# Inferring hypochlorite diffusivity and stoichiometry from gallium arsenide removal

## The polishing cell and the data

A rectangular gallium arsenide coupon, of length $L$ along the flow and width $W$ across it, faces a smooth polishing pad across a slurry gap $h$. The coupon is at rest and the pad moves at speed $U$. Let $x$ run downstream from the leading edge and $y$ run from the wafer towards the pad.

The model has these premises:

- The slurry flow is steady, laminar and driven by the pad alone. Its velocity is $Gy$, with shear rate $G=U/h$.
- Fresh slurry with hypochlorite concentration $C_0$ enters at $x=0$.
- Hypochlorite moves by convection along $x$ and by diffusion along $y$, with one constant diffusivity $D$. It does not react in the liquid, and electric migration is left out.
- The pad neither supplies nor consumes hypochlorite.
- Mechanical action clears the reaction products so fast that hypochlorite reacts at once on arrival. Its concentration at the wafer is then zero.
- Each formula unit of GaAs removed consumes $n$ hypochlorite ions. All mass loss follows this reaction.

The unknowns are $D$ and $n$. The values below were made for this exercise and rounded as data are. Every uncertainty is one standard deviation, and the errors are independent unless a shared cause is named.

| Quantity | Value | Uncertainty |
|---|---:|---:|
| Coupon length $L$ | 20.0 mm | 0.1 mm |
| Coupon width $W$ | 20.0 mm | 0.1 mm |
| Gap $h$ | 0.100 mm | 0.005 mm |
| Inlet concentration $C_0$ | 10.00 mol/m³ | 0.05 mol/m³ |
| Polishing time $t$ | 600 s | taken as exact |

Five coupons were polished at different pad speeds, which are taken as exact. Each mass loss $m$ has an uncertainty of 0.05 mg.

| Pad speed $U$ (m/s) | Shear rate $G$ (1/s) | Mass loss $m$ (mg) |
|---:|---:|---:|
| 0.20 | 2000 | 3.72 |
| 0.35 | 3500 | 4.38 |
| 0.60 | 6000 | 5.33 |
| 1.00 | 10000 | 6.24 |
| 1.60 | 16000 | 7.39 |

A separate batch test dissolved a mass $m_b$ = 20.00 mg of GaAs powder completely in excess hypochlorite. The powder mass has an uncertainty of 0.05 mg. Titration before and after gave a hypochlorite consumption $q$ = 0.549 mmol, with a reading uncertainty of 0.005 mmol. The batch reaction is taken to have the same $n$ as polishing.

The same titrant served for $q$ and $C_0$. Its strength has a further relative uncertainty of 1.0 percent, which multiplies both results by the same factor. The scale of the balance is taken as exact.

**Task.** Find $n$ and $D$ with their uncertainties, and test whether the data have the speed dependence of a transport limit.

## Step 1: the flux to an instantly reacting wafer

First let the liquid extend without limit above the wafer. The concentration $c$ obeys

$$
Gy\,\frac{\partial c}{\partial x}=D\,\frac{\partial^2 c}{\partial y^2},
$$

with $c=C_0$ at $x=0$ and far from the wafer, and $c=0$ at $y=0$. Define a layer thickness and a scaled height:

$$
\delta(x)=\left(\frac{9Dx}{G}\right)^{1/3},\qquad \eta=\frac{y}{\delta(x)} .
$$

With $c=C_0f(\eta)$, the chain rule gives $\partial c/\partial x=-C_0\eta f'/(3x)$. The transport equation becomes

$$
f''+3\eta^2f'=0 .
$$

Hence $f'$ is proportional to $e^{-\eta^3}$. The integral of $e^{-s^3}$ from zero to infinity is $\Gamma(4/3)$, so the boundary values give

$$
f(\eta)=\frac{1}{\Gamma(4/3)}\int_0^\eta e^{-s^3}\,ds .
$$

The local flux into the wafer, counted positive, is

$$
J(x)=D\left.\frac{\partial c}{\partial y}\right|_{y=0}
=\frac{DC_0}{\Gamma(4/3)\,\delta(x)} .
$$

It varies as $x^{-1/3}$. Its average over the length $L$ is therefore $3/2$ times its value at $x=L$:

$$
\bar J=\kappa C_0\left(\frac{D^2G}{L}\right)^{1/3},\qquad
\kappa=\frac{3}{2\cdot9^{1/3}\,\Gamma(4/3)} .
$$

The coefficient is $\kappa$ = 0.8075. This is the Leveque flux.

## Step 2: why this flux is a ceiling, and when it is reached

Now restore the pad at $y=h$, where $\partial c/\partial y=0$. Let the wafer concentration take any values between zero and $C_0$, as slower surface kinetics would require. Integrating the transport equation over the gap and along the coupon gives the reactant balance

$$
\int_0^L D\left.\frac{\partial c}{\partial y}\right|_{y=0}dx
=\int_0^h Gy\,[C_0-c(L,y)]\,dy .
$$

The left side is the uptake per unit width. The right side is the deficit that the slurry carries out. By the maximum principle for this parabolic equation, lowering the wafer concentration cannot raise $c$ anywhere. Zero wafer concentration therefore gives the greatest uptake in the gap.

It remains to compare that greatest uptake with the Leveque uptake. Let $w$ be the Leveque concentration minus the concentration in the gap, both with zero wafer concentration. Then:

1. $w$ is zero at the inlet and at the wafer.
2. At $y=h$ its slope equals the Leveque slope, which is positive.
3. The maximum principle gives $w\ge0$, so the slope of $w$ at the wafer is not negative.

The gap uptake thus cannot exceed the Leveque uptake. The difference is also bounded from above. A balance for $w$ shows that the extra uptake is at most the amount which the Leveque solution passes down through the plane $y=h$. The slope of that solution at height $h$ is its wafer slope times $\exp[-Gh^3/(9Dx)]$. This factor is largest at $x=L$, so

$$
0\le1-\frac{\bar J_{\rm gap}}{\bar J}\le\varepsilon,\qquad
\varepsilon=\exp\!\left[-\left(\frac{h}{\delta(L)}\right)^3\right]
=\exp\!\left[-\frac{Uh^2}{9DL}\right].
$$

The Leveque flux is a ceiling at any ratio of layer to gap under the stated premises. An instantly reacting wafer approaches it when the concentration layer is thinner than the gap, with the shortfall bounded by $\varepsilon$.

## Step 3: test the speed dependence

The removed amount of GaAs is the hypochlorite uptake divided by $n$. With $M$ the molar mass of GaAs,

$$
m=\frac{MWLt}{n}\,\kappa C_0\left(\frac{D^2U}{hL}\right)^{1/3}.
$$

At fixed geometry and concentration, $m$ varies as $U^{1/3}$. To test this without imposing the exponent, fit a straight line to $\ln m$ against $z=\ln U$, with $m$ in mg and $U$ in m/s. With equal weights its slope is

$$
p=\frac{\sum_i(z_i-\bar z)\ln m_i}{\sum_i(z_i-\bar z)^2} .
$$

A small mass error $\sigma_m$ changes $\ln m_i$ by $\sigma_m/m_i$. To first order, independent errors therefore give

$$
\sigma_p=\frac{\left[\sum_i(z_i-\bar z)^2(\sigma_m/m_i)^2\right]^{1/2}}{\sum_i(z_i-\bar z)^2} .
$$

The data give $p$ = 0.331 with $\sigma_p$ = 0.0064. The value $1/3$ lies within one standard deviation. A removal rate independent of speed would have $p=0$, and a rate proportional to speed at fixed pressure, as in Preston's law, would have $p=1$. Both lie more than ten standard deviations away.

The five measured mass losses follow the curve for $p=1/3$, while the lines for $p=0$ and $p=1$ miss the data at both low and high speed. Mass loss is plotted against pad speed for a gap of 0.100 mm, an inlet concentration of 10.00 mol/m³ and a polishing time of 600 s, with a coupon 20.0 mm long and 20.0 mm wide. Each of the three power laws is drawn through the geometric means of the measured speeds and mass losses, so that only the exponent differs.

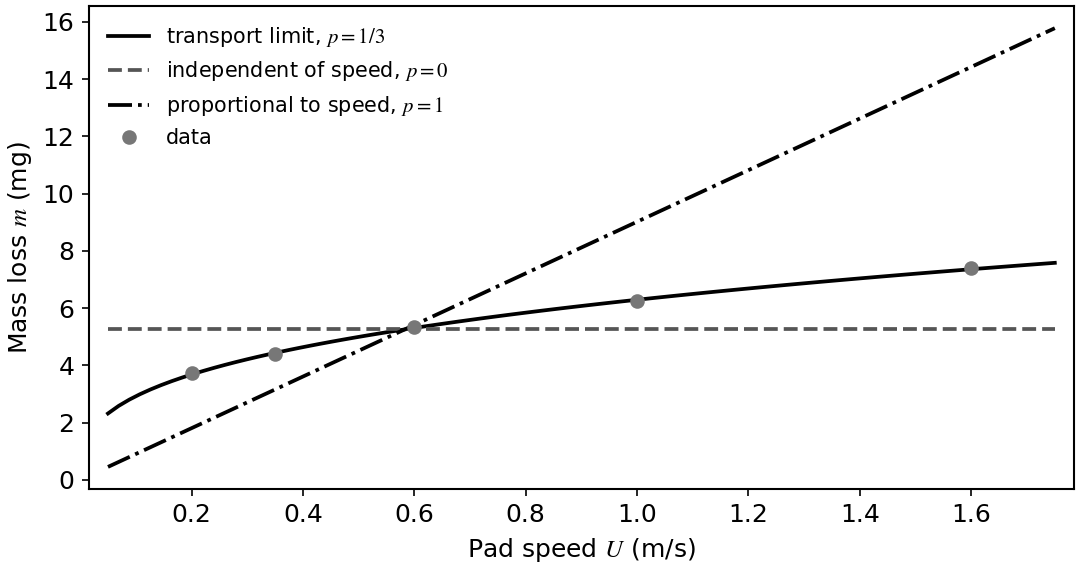

The slope tests the power of $U$ and leaves every speed-independent factor free. Instant reaction thus remains a premise of the value of $D$ found below.

## Step 4: infer the stoichiometry

The batch test contains $m_b/M$ moles of GaAs and consumes $q$ moles of hypochlorite. Hence

$$
n=\frac{qM}{m_b} .
$$

The atomic masses 69.723 amu for gallium and 74.922 amu for arsenic give a formula mass of 144.645 amu. The result is $n$ = 3.97.

Let $\sigma_f$ be the relative uncertainty of the titrant strength. The errors of $q$, $m_b$ and the titrant combine as

$$
\left(\frac{\sigma_n}{n}\right)^2=
\left(\frac{\sigma_q}{q}\right)^2+
\left(\frac{\sigma_{m_b}}{m_b}\right)^2+\sigma_f^2 ,
$$

which gives $\sigma_n$ = 0.055.

Electron counting gives this number a chemical meaning. Assign gallium the oxidation state $+3$ and arsenic $-3$ in GaAs. Let gallium stay at $+3$, and let each hypochlorite ion end as chloride, which takes up two electrons. Oxidation of arsenic to $+3$ releases six electrons and needs $n=3$. Oxidation to $+5$ releases eight and needs $n=4$. If a fraction $\phi$ of the arsenic reaches $+5$ and the rest reaches $+3$, then

$$
n=3(1-\phi)+4\phi=3+\phi .
$$

The data give $\phi$ = 0.97, with the same absolute uncertainty as $n$. Complete oxidation to $+5$ lies within one standard deviation. Complete termination at $+3$ lies more than ten standard deviations away.

## Step 5: infer the diffusivity

Set the exponent to $1/3$ and write the mass loss as

$$
m_i=a\,u_i^{1/3},\qquad u_i=\frac{U_i}{U_1},\qquad U_1=1\ \text{m/s} .
$$

The amplitude $a$ is the fitted mass loss at the reference speed $U_1$. All mass losses have the same uncertainty, so least squares minimises $\sum_i(m_i-a u_i^{1/3})^2$. Setting the derivative with respect to $a$ to zero gives

$$
a=\frac{\sum_i m_i u_i^{1/3}}{\sum_i u_i^{2/3}},\qquad
\sigma_a=\frac{\sigma_m}{\left(\sum_i u_i^{2/3}\right)^{1/2}} .
$$

The result is $a$ = 6.29 mg with $\sigma_a$ = 0.025 mg. The sum of squared residuals divided by $\sigma_m^2$ is 3.49. Five data and one fitted amplitude leave four degrees of freedom. For Gaussian errors this sum has mean 4 and standard deviation $\sqrt8$, and the value found lies within that distance of the mean.

Now insert $n=qM/m_b$ into the mass-loss law. The molar mass cancels:

$$
a=\frac{m_b}{q}\,WLt\,\kappa C_0\left(\frac{D^2U_1}{hL}\right)^{1/3}.
$$

Collect the measured factors in one quantity with the dimension of a diffusivity:

$$
X=\frac{a\,q}{\kappa\,m_b\,W\,t\,C_0}
=L\left(\frac{D^2U_1}{hL}\right)^{1/3}.
$$

Cubing gives $X^3=L^2D^2U_1/h$, and therefore

$$
D=\frac{X}{L}\sqrt{\frac{Xh}{U_1}} .
$$

The data give $X$ = 1.78 × 10⁻⁶ m²/s and $D$ = 1.19 × 10⁻⁹ m²/s.

The gap condition can now be tested with this $D$. The bound $\varepsilon$ is largest at the lowest speed. There the layer thickness at the trailing edge is 0.047 mm, and $\varepsilon$ = 8.7 × 10⁻⁵. This is smaller than the relative uncertainty of the fitted amplitude, so the Leveque form serves for all five runs at the precision of the data.

The ceiling also gives the inferred value a meaning when the surface reacts more slowly. A measured flux cannot exceed the ceiling, so with error-free data

$$
D\ge\left(\frac{\bar J_{\rm measured}}{\kappa C_0}\right)^{3/2}\left(\frac{L}{G}\right)^{1/2}.
$$

The inversion then yields a lower bound on $D$. Under instant reaction it yields $D$ itself, apart from the gap correction.

## Step 6: carry the errors through to the diffusivity

Take the logarithm of the formula for $D$ and differentiate:

$$
\frac{dD}{D}=\frac32\left(
\frac{da}{a}+\frac{dq}{q}-\frac{dm_b}{m_b}-\frac{dW}{W}-\frac{dC_0}{C_0}
\right)+\frac12\frac{dh}{h}-\frac{dL}{L} .
$$

An error in the titrant strength changes $q$ and $C_0$ by the same factor. Its two contributions cancel, so $\sigma_f$ enters $n$ but not $D$. The remaining errors are independent, and their contributions add in squares.

| Source | Relative uncertainty (percent) | Exponent in $D$ | Contribution to $\sigma_D/D$ (percent) |
|---|---:|---:|---:|
| Fitted amplitude $a$ | 0.40 | $3/2$ | 0.60 |
| Batch consumption $q$, reading | 0.91 | $3/2$ | 1.4 |
| Powder mass $m_b$ | 0.25 | $-3/2$ | 0.38 |
| Coupon width $W$ | 0.50 | $-3/2$ | 0.75 |
| Concentration $C_0$, reading | 0.50 | $-3/2$ | 0.75 |
| Gap $h$ | 5.0 | $1/2$ | 2.5 |
| Coupon length $L$ | 0.50 | $-1$ | 0.50 |

The total is 3.2 percent, or $\sigma_D$ = 3.8 × 10⁻¹¹ m²/s. The gap supplies more than half of the variance, although $D$ depends on it through a square root. For this data set, removing the gap error would reduce $\sigma_D$ more than removing any other single error in the table.

## Step 7: predict a new removal ceiling without counting errors twice

Suppose the same gap is used with a coupon of length $L'$ = 40 mm, a pad speed $U'$ = 1.2 m/s and a concentration $C_0'$ = 20 mol/m³. These targets are taken as exact, with $C_0'$ on the same titrant scale as $C_0$. To express removal as a thickness, take an assumed solid density $\rho$ = 5000 kg/m³. The mean thickness removal rate at the ceiling is

$$
R'=\frac{M\kappa C_0'}{n\rho}\left(\frac{D^2U'}{hL'}\right)^{1/3}.
$$

For this model system it is 530 nm per minute.

The inferred $D$ and $n$ share the errors of $q$ and $m_b$, and $D$ also contains the error of $h$. Inserting the formulas for $D$ and $n$ removes these shared quantities:

$$
R'=\frac{a}{\rho Wt}\,\frac{C_0'}{C_0}
\left(\frac{U'}{U_1}\right)^{1/3}
\frac{1}{L^{2/3}L'^{1/3}} .
$$

With the assumed density held fixed, the relative uncertainty follows as

$$
\left(\frac{\sigma_{R'}}{R'}\right)^2=
\left(\frac{\sigma_a}{a}\right)^2+
\left(\frac{\sigma_W}{W}\right)^2+
\left(\frac{\sigma_{C_0}}{C_0}\right)^2+
\frac49\left(\frac{\sigma_L}{L}\right)^2 .
$$

This gives 0.88 percent. Treating $D$, $n$ and $h$ as independent in the first formula for $R'$ would instead give

$$
\left[\frac49\left(\frac{\sigma_D}{D}\right)^2+
\left(\frac{\sigma_n}{n}\right)^2+
\frac19\left(\frac{\sigma_h}{h}\right)^2\right]^{1/2},
$$

which is 3.0 percent. The correct uncertainty is less than half of this value. A prediction at the same gap should therefore start from the fitted amplitude $a$.

## Answer

The inferred stoichiometry is $n$ = 3.97 ± 0.055. The inferred diffusivity is $D$ = 1.19 × 10⁻⁹ m²/s, with a standard deviation of 3.8 × 10⁻¹¹ m²/s. The speed exponent agrees with the transport limit within its standard deviation.